# Remark on the choice of doping

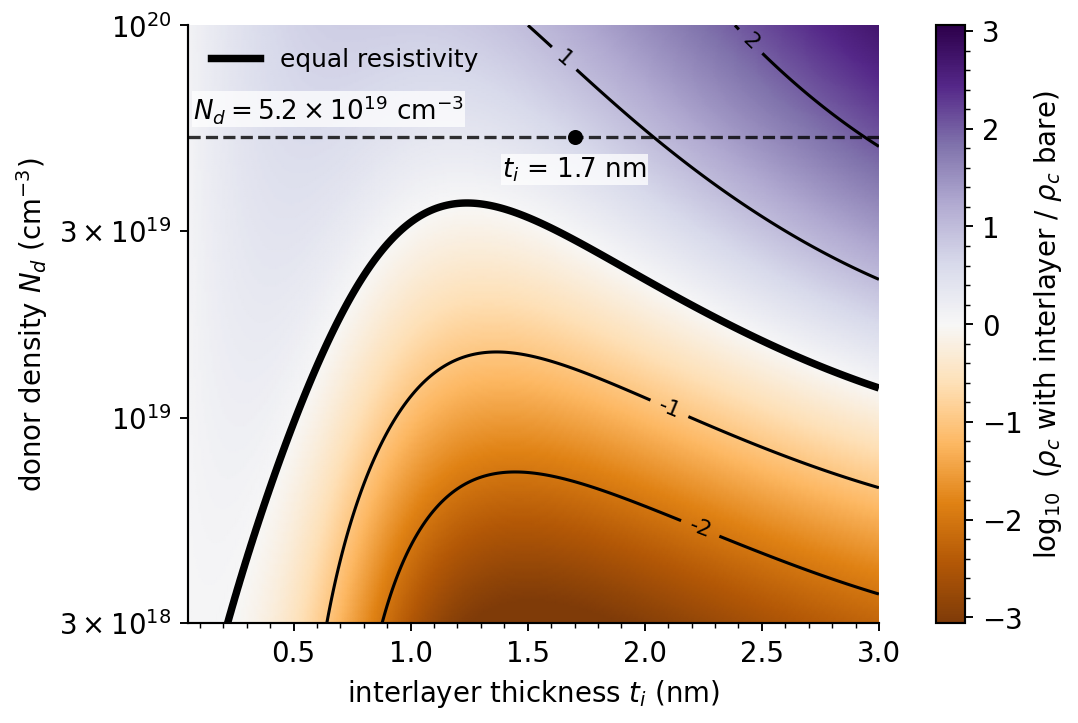

The authors conclude that light doping with an interlayer near 1.5 nm gives the least resistive contact. The map doesn't establish this. Its colour is a ratio: contact resistivity $\rho_c$ with the interlayer over that of the bare contact at the same donor density $N_d$.

What the map does establish, for this 300 K model of a germanium-like semiconductor with a freely chosen interlayer band offset, is where the layer matters. Along the left edge its effect is negligible at every doping. In the darkest orange, the lower barrier outweighs the added tunnelling resistance by about three decades. Above the summit of the thick curve, no thickness drawn helps; please state that doping limit.

Comparing different dopings needs an absolute scale. On the dashed line the bare contact has $\rho_c = 7.7\times10^{-8}\ \Omega\,\mathrm{cm}^2$. For the darkest orange contact to beat it, the bare contact at that light doping would have to lie below roughly

$$10^3 \times 7.7\times10^{-8} \approx 10^{-4}\ \Omega\,\mathrm{cm}^2.$$

Whether it does can't be read from a ratio. Please add the bare $\rho_c$ as a function of $N_d$, from the same model, or map $\rho_c$ itself.

Run time: the calculation behind this took 0.04 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
